# Steady thickness of the anodic oxide during electropolishing of silicon

## Premises and notation

A planar p-type silicon anode in a fluoride solution is covered by a closed oxide film of thickness $L$. Electropolishing here means the removal of silicon by way of this film. The oxide is formed electrochemically, with holes $\mathrm{h^+}$ from the silicon, and is dissolved chemically:

$$\mathrm{Si+2\,H_2O+4\,h^+\rightarrow SiO_2+4\,H^+},$$

$$\mathrm{SiO_2+6\,HF\rightarrow SiF_6^{2-}+2\,H^++2\,H_2O}.$$

The elementary charge is $e>0$, Boltzmann's constant is $k_B$, and the temperature $T$ is constant. Anodic current densities count as positive. The oxide voltage $\Delta V>0$ is the potential on the silicon side of the film minus that on the solution side; potential drops in the silicon and in the solution are not part of it. The model has five premises.

- **P1.** The film is homogeneous, has a constant permittivity and holds no net space charge, so its field is uniform, $E=\Delta V/L$. The thickness is a continuous variable, and one $\mathrm{SiO_2}$ unit occupies the volume $\Omega$.
- **P2.** One kind of mobile ion, with charge of magnitude $ze$ and number density $n$, carries the conduction current. Immobile charge compensates it. The interfaces exchange ions, and the silicon supplies holes, fast enough to keep $n$ fixed.
- **P3.** The ions hop independently between sparsely occupied planes of sites a distance $2a$ apart. Midway between the planes lies a barrier of height $W$, crossed at an Arrhenius rate with attempt frequency $\nu$. The field shifts the energies of sites and barriers but not their positions.
- **P4.** All charge carried by the ions forms oxide, at four elementary charges per $\mathrm{SiO_2}$ unit.
- **P5.** The solution removes oxide at a speed $r$ (thickness per time) that depends on the solution but not on $L$ or $\Delta V$.

## Problem 1. The ionic current

(a) Find the ionic current density $j$ as a function of the field.

(b) Obtain the high-field form, give its error, and state the largest field that P3 admits.

**Solution.**

(a) Call a hop forward if it follows the electric force on the ion. Between a site and the top of the next barrier the ion moves a distance $a$, over which the field does the work $zeaE$. The forward barrier is therefore $W-zeaE$ and the backward barrier is $W+zeaE$. The hopping rates are

$$\Gamma_\pm=\nu\exp\!\left(-\frac{W\mp zeaE}{k_BT}\right).$$

Each plane of sites holds $2an$ ions per unit area, so the net forward flux between two neighbouring planes is $2an(\Gamma_+-\Gamma_-)$. Positive ions drift along the field and negative ions against it. In both cases the electric current points along the field, from the silicon to the solution, and its density is

$$j=2zean\,(\Gamma_+-\Gamma_-)=2j_0\sinh(\beta E).\tag{1}$$

The constants are

$$\beta=\frac{zea}{k_BT},\qquad j_0=j_*\,e^{-W/k_BT},\qquad j_*=2zean\nu.\tag{2}$$

The coefficient $\beta$ is a length per voltage, so $\beta E$ is a pure number.

(b) Write $2\sinh(\beta E)=e^{\beta E}\,(1-e^{-2\beta E})$. Dropping the backward hops removes the bracket and leaves the high-field law

$$j=j_0\exp\!\left(\frac{\beta\,\Delta V}{L}\right).\tag{3}$$

Equation (1) lies below equation (3) by the fraction $e^{-2\beta E}$ of the latter. The high-field law thus requires $e^{-2\beta E}\ll1$.

P3 describes hops over a barrier, so the forward barrier must remain positive: $zeaE<W$. By equations (2) and (3) this condition is the same as $j<j_*$.

## Problem 2. Growth against dissolution

Express the dissolution speed as an equivalent current density $j_d$, and derive the equation of motion of the thickness.

**Solution.**

In a time $dt$ the charge $j\,dt$ passes through unit area. By P4 it forms $j\,dt/(4e)$ oxide units, which add the thickness $\Omega j\,dt/(4e)$. In the same time the solution removes the thickness $r\,dt$. Hence

$$\frac{dL}{dt}=\frac{\Omega}{4e}\,j-r.$$

Define $j_d$ as the current density that would form oxide as fast as the solution removes it:

$$j_d=\frac{4e\,r}{\Omega}.\tag{4}$$

The dissolution reaction consumes no holes, so $j_d$ is a chemical rate written in electrical units. With this definition the balance becomes

$$\frac{dL}{dt}=\frac{\Omega}{4e}\,(j-j_d)=r\left(\frac{j}{j_d}-1\right).\tag{5}$$

The film grows when $j>j_d$ and thins when $j<j_d$. Since $j$ is positive, the film cannot thin faster than at the speed $r$.

## Problem 3. The steady thickness

(a) Find the steady thickness $L_s$ from the high-field law.

(b) Repeat the calculation with the backward hops included, and bound the difference.

(c) State the range of $j_d$ in which the result of (a) holds.

**Solution.**

(a) By equation (5) the thickness is steady when $j=j_d$. Equation (3) then reads $j_0\exp(\beta\Delta V/L_s)=j_d$. Taking the logarithm gives

$$\boxed{L_s=\frac{\beta\,\Delta V}{\Lambda},\qquad \Lambda=\ln\frac{j_d}{j_0}.}\tag{6}$$

A positive thickness requires $j_d>j_0$. The steady field is

$$E_s=\frac{\Delta V}{L_s}=\frac{\Lambda}{\beta}.\tag{7}$$

In this state the film keeps its thickness while its material is replaced. Silicon is oxidised at the rate $j_d/(4e)=r/\Omega$ atoms per unit area and time, and the same number of oxide units dissolves.

(b) Setting $j=j_d$ in equation (1) gives

$$L_{\mathrm{full}}=\frac{\beta\,\Delta V}{\operatorname{arsinh}\!\big(j_d/2j_0\big)}.\tag{8}$$

Use $\operatorname{arsinh}y=\ln\big(y+\sqrt{y^2+1}\big)$ with $y=e^{\Lambda}/2$, and take the factor $e^{\Lambda}$ out of the logarithm:

$$\operatorname{arsinh}\frac{e^\Lambda}{2}=\Lambda+\eta,\qquad \eta=\ln\frac{1+\sqrt{1+4e^{-2\Lambda}}}{2}.$$

For $u>0$ one has $\sqrt{1+4u}<1+2u$ and $\ln(1+u)<u$. With $u=e^{-2\Lambda}$ these inequalities give $0<\eta<e^{-2\Lambda}$. Since $L_{\mathrm{full}}/L_s=\Lambda/(\Lambda+\eta)$, it follows for $\Lambda>0$ that

$$0<\frac{L_s-L_{\mathrm{full}}}{L_s}=\frac{\eta}{\Lambda+\eta}<\frac{e^{-2\Lambda}}{\Lambda}.\tag{9}$$

Equation (6) therefore overestimates the thickness, by a fraction smaller than $(j_0/j_d)^2/\Lambda$.

(c) The bound (9) is small when $j_d\gg j_0$. In the opposite limit, $j_d\ll j_0$, the inverse hyperbolic sine in equation (8) tends to its argument, and $L_{\mathrm{full}}\to2\beta\Delta V j_0/j_d$. The logarithmic form thus belongs to the high-field regime.

At the upper end, equations (2) and (7) give the forward barrier that remains in the steady state:

$$W-zeaE_s=W-k_BT\Lambda=k_BT\ln\frac{j_*}{j_d}.\tag{10}$$

It is positive for $j_d<j_*$. Under P1 to P5, equation (6) holds in the range

$$j_0\ll j_d<j_*.\tag{11}$$

## Problem 4. What controls the thickness

(a) How do the steady thickness, field and current depend on the oxide voltage?

(b) How does the thickness change when the dissolution speed is multiplied by a factor $g$? Which factor halves it?

(c) Which change of the barrier height has the same effect on the thickness as the factor $g$?

**Solution.**

(a) By P5, $j_d$ does not depend on $\Delta V$, and by equation (2) neither do $\beta$ and $j_0$. Hence $\Lambda$ and $E_s$ are independent of the voltage, and the thickness is proportional to it:

$$\frac{dL_s}{d\Delta V}=\frac{\beta}{\Lambda}=\frac{1}{E_s}.$$

The steady current equals $j_d$ at each voltage, so the steady current–voltage curve is a plateau. A higher voltage produces a thicker film with the same field and the same rate of silicon removal.

(b) By equation (4), $j_d$ is multiplied by $g$, so $\Lambda$ becomes $\Lambda+\ln g$. If both states satisfy condition (11), then at fixed voltage

$$\frac{L_s(gr)}{L_s(r)}=\frac{\Lambda}{\Lambda+\ln g}.\tag{12}$$

For a small change, differentiating $\ln L_s=\ln(\beta\Delta V)-\ln\Lambda$ with $d\Lambda=d\ln r$ gives

$$\frac{\partial\ln L_s}{\partial\ln r}=-\frac1\Lambda.\tag{13}$$

The current is proportional to the dissolution speed, whereas the thickness falls as the reciprocal of a logarithm. Halving the thickness requires $\ln g=\Lambda$, that is, $g=j_d/j_0$.

(c) Equation (2) gives $\Lambda=W/k_BT+\ln(j_d/j_*)$. Raising $W$ by $k_BT\ln g$ at fixed $j_*$ therefore changes $\Lambda$, and with it $L_s$, by the same amount as multiplying $r$ by $g$. The steady current distinguishes the two changes: it follows $r$ and does not depend on $W$.

## Problem 5. Stability and relaxation time

The voltage is held constant, and the film starts at a thickness different from $L_s$. The high-field law is taken to hold throughout.

(a) Show that the thickness tends monotonically to $L_s$.

(b) Find the relaxation time of a small deviation.

(c) Compare the decay of a finite deviation with the exponential decay found in (b).

**Solution.**

(a) Let $x=L/L_s$. Since $\beta\Delta V=\Lambda L_s$ and $j_0=j_de^{-\Lambda}$, equation (3) becomes

$$\frac{j}{j_d}=\exp\!\left[\Lambda\left(\frac1x-1\right)\right].\tag{14}$$

Equation (5) then takes the form

$$\frac{dx}{dt}=\frac{r}{L_s}\,f(x),\qquad f(x)=\exp\!\left[\Lambda\left(\frac1x-1\right)\right]-1.\tag{15}$$

For $\Lambda>0$ the function $f$ is positive at $x<1$, zero at $x=1$ and negative at $x>1$. A film that is too thin has too high a field and grows; a film that is too thick has too low a field and thins. Because $f$ is smooth, solutions are unique and none crosses the constant solution $x=1$. Each solution is thus monotonic and bounded, and it converges to a zero of $f$, which is $x=1$.

The field $E_s/x$ also changes monotonically. It is therefore sufficient to check the two conditions of Problem 1(b) at the start and in the steady state.

(b) At $x=1$ the slope is $f'(1)=-\Lambda$. To first order in $x-1$, equation (15) gives $x-1\propto e^{-t/\tau}$ with

$$\tau=\frac{L_s}{r\Lambda}=\frac{\beta\,\Delta V}{r\Lambda^2}.\tag{16}$$

This is the time $L_s/r$ needed to dissolve one film thickness, divided by $\Lambda$. The factor arises because, by equation (14), a small relative change of thickness causes a relative change of current $\Lambda$ times as large and of opposite sign.

(c) Separating the variables in equation (15) gives the time in which the deviation falls from $x_0-1$ to one tenth of that value:

$$t_{1/10}=\frac{L_s}{r}\int_{x_0}^{1+(x_0-1)/10}\frac{dx}{f(x)}.\tag{17}$$

The linearised law, with $\Lambda(1-x)$ in place of $f$, gives $\tau\ln10$. For $x\neq1$, the inequality $e^y-1>y$ yields

$$f(x)>\Lambda\left(\frac1x-1\right)=\Lambda(1-x)+\Lambda\,\frac{(1-x)^2}{x}>\Lambda(1-x).$$

Below $x=1$ both $f$ and $\Lambda(1-x)$ are positive, so growth is faster than the linearised law and $t_{1/10}<\tau\ln10$. Above $x=1$ both are negative and $f$ has the smaller magnitude, so thinning is slower and $t_{1/10}>\tau\ln10$.

## Problem 6. A voltage step

A film that is steady at $\Delta V_1$ is switched abruptly to $\Delta V_2$ at $t=0$.

(a) Find the ionic current just after the step.

(b) Find the excess charge per unit area, $Q=\int_0^\infty(j-j_d)\,dt$.

(c) Show that the step determines $\beta$ and $j_0$ if $\Omega$ is known.

**Solution.**

(a) The growth speed in equation (5) is finite, so the thickness is continuous at the step. The film starts with the old thickness $\Delta V_1/E_s$ and tends to the new one, $\Delta V_2/E_s$. Measured against the new thickness, it starts at $x_0=\Delta V_1/\Delta V_2$. Equation (14) gives

$$\frac{j(0^+)}{j_d}=\exp\!\left[\Lambda\,\frac{\Delta V_2-\Delta V_1}{\Delta V_1}\right].\tag{18}$$

The current then returns monotonically to $j_d$.

(b) By equation (5), $(j-j_d)\,dt=(4e/\Omega)\,dL$. Integrating between the two steady thicknesses gives

$$Q=\frac{4e}{\Omega}\,\frac{\Delta V_2-\Delta V_1}{E_s}.\tag{19}$$

The displacement current adds no net charge between the two steady states. Its time integral is the permittivity times the change of the field, and the field is $E_s$ in both.

As a check, take a small relative step $\delta=(\Delta V_2-\Delta V_1)/\Delta V_1$. To first order the excess current is $j_d\Lambda\delta\,e^{-t/\tau}$, with the integral $j_d\Lambda\delta\tau$. By equations (4) and (16) this equals $4eL_s\delta/\Omega$, in agreement with equation (19).

(c) The plateau current gives $j_d$. The jump of the current gives $\Lambda$ through equation (18), and the excess charge gives $E_s$ through equation (19). Then $\beta=\Lambda/E_s$ and $j_0=j_de^{-\Lambda}$.

## Problem 7. The steady film on p-type silicon in fluoride

A p-type silicon anode is polished at $T$ = 300 K in a solution of fluoride concentration $c$ = 0.1 mol/L, with $\Delta V$ = 3 V across the oxide. Treat the film as a model oxide that obeys P1 to P5. Assume a dissolution law of first order, $r=r_{\mathrm{ref}}\,c/c_{\mathrm{ref}}$, with the concentration at the film surface equal to $c$. All parameters in the following table are assumed, and the results of Problems 7 and 8 are those of this model.

| Assumed parameter | Value |
|---|---|
| Magnitude of the ionic charge number, $z$ | 2 |
| Half jump distance, $a$ | 0.2 nm |
| Barrier height, $W$ | 1 eV |
| Attempt frequency, $\nu$ | 10¹³ s$^{-1}$ |
| Mobile ion density, $n$ | 10¹⁹ cm$^{-3}$ |
| Volume per oxide unit, $\Omega$ | 0.045 nm$^3$ |
| Reference dissolution speed, $r_{\mathrm{ref}}$ | 5 nm/s |
| Reference concentration, $c_{\mathrm{ref}}$ | 1 mol/L |

(a) Calculate the steady thickness, field and current.

(b) Check the range of validity.

(c) Repeat the calculation for 0.01 mol/L and 1 mol/L at the same voltage.

**Solution.**

(a) Equation (2) gives the transport constants $\beta$ = 15.5 nm/V and $j_*$ = 1.28 × 10⁶ A/cm$^2$. With $W/k_BT$ = 38.7, the prefactor of the high-field law is $j_0$ = 2.03 × 10⁻¹¹ A/cm$^2$.

The dissolution speed is $r$ = 0.500 nm/s. By equation (4) the steady current density is $j_d$ = 0.712 mA/cm$^2$, which removes 1.11 × 10¹⁵ silicon atoms per square centimetre and second.

The ratio $j_d/j_0$ is 3.50 × 10⁷, so $\Lambda$ = 17.4. Equation (6) gives the steady thickness

$L_s$ = **2.67 nm**.

The field is $E_s$ = 11.2 MV/cm, and each additional volt across the oxide adds 0.891 nm to the steady film.

(b) By equation (9), the backward hops change the thickness by a fraction smaller than 4.7 × 10⁻¹⁷. The field lowers the forward barrier by 0.449 eV. By equation (10) a positive barrier of 0.551 eV remains. Both sides of condition (11) are satisfied.

(c) The constants $\beta$ and $j_0$ are unchanged, and $j_d$ is proportional to $c$. Condition (11) holds in all three cases.

| $c$ (mol/L) | $j_d$ (mA/cm$^2$) | $\Lambda$ | $L_s$ (nm) |
|---|---|---|---|
| 0.01 | 0.0712 | 15.1 | 3.08 |
| 0.1 | 0.712 | 17.4 | 2.67 |
| 1 | 7.12 | 19.7 | 2.36 |

Starting from the middle row, a tenfold concentration multiplies the current by ten and thins the film by 11.7 %, as equation (12) requires. One tenth of the concentration thickens it by 15.3 %. The local logarithmic slope, equation (13), is −0.0576. By Problem 4(c), raising the assumed barrier by 59.5 meV would thin the film as much as the tenfold concentration does.

## Problem 8. Reaching the polishing state

The anode of Problem 7, in 0.1 mol/L fluoride, is first held steady at (i) 2.7 V or (ii) 3.3 V and then switched to 3 V. Find the relaxation time of the final state. For each case find the initial current, the excess charge and the time $t_{1/10}$.

**Solution.**

Dissolving one final film thickness takes $L_s/r$ = 5.34 s. Dividing by $\Lambda$, as in equation (16), gives $\tau$ = 0.308 s. The linearised law thus predicts $\tau\ln10$ = 0.708 s for a tenfold fall of the deviation.

The highest field occurs at the start of case (i), where the forward barrier is 0.501 eV and so still positive. The lowest field occurs at the start of case (ii), where $e^{-2\beta E}$ = 1.9 × 10⁻¹⁴. The high-field law therefore applies throughout both transients.

The high-field law (3) and the balance $j=j_d$ fix where each transient starts and ends. The plot shows $j$ against $L$ at 300 K for 2.7 V, 3 V and 3.3 V; the curves cross the level $j_d$ of the 0.1 mol/L solution at the steady thicknesses 2.40 nm, 2.67 nm and 2.94 nm. The switch moves the state vertically from an outer crossing to the middle curve, above $j_d$ in case (i) and below it in case (ii), and the film then grows or thins along that curve towards the middle crossing.

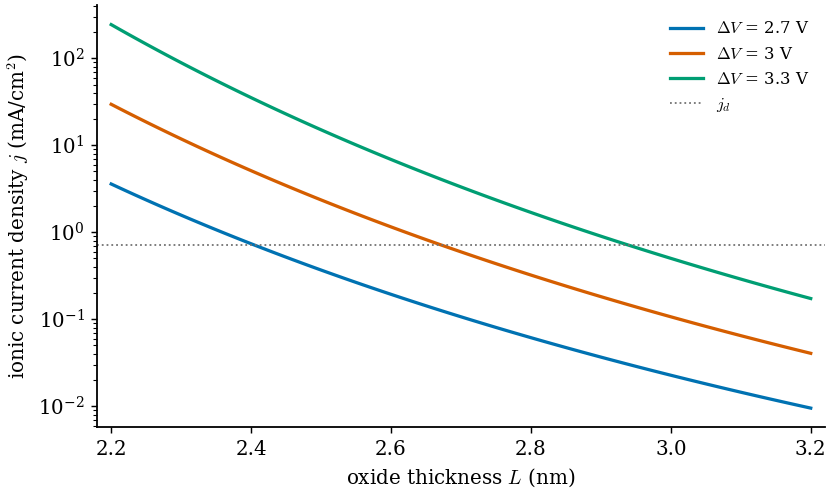

Equations (18) and (19), together with a numerical evaluation of the integral (17), give the following values.

| Quantity | Case (i) | Case (ii) |
|---|---|---|
| Initial thickness (nm) | 2.40 | 2.94 |
| $x_0$ | 0.900 | 1.10 |
| $j(0^+)$ (mA/cm$^2$) | 4.91 | 0.147 |
| $Q$ (mC/cm$^2$) | 0.381 | −0.381 |
| $t_{1/10}$ (s) | 0.480 | 1.01 |

The two excess charges are equal and opposite, because the voltage steps are equal and opposite and the steady thickness is linear in the voltage. The growing film needs less time than $\tau\ln10$ and the thinning film needs more, as proved in Problem 5(c). From both sides the model anode reaches the same state at 3 V: an oxide 2.67 nm thick that carries 0.712 mA/cm$^2$ and is formed and dissolved at 0.500 nm/s.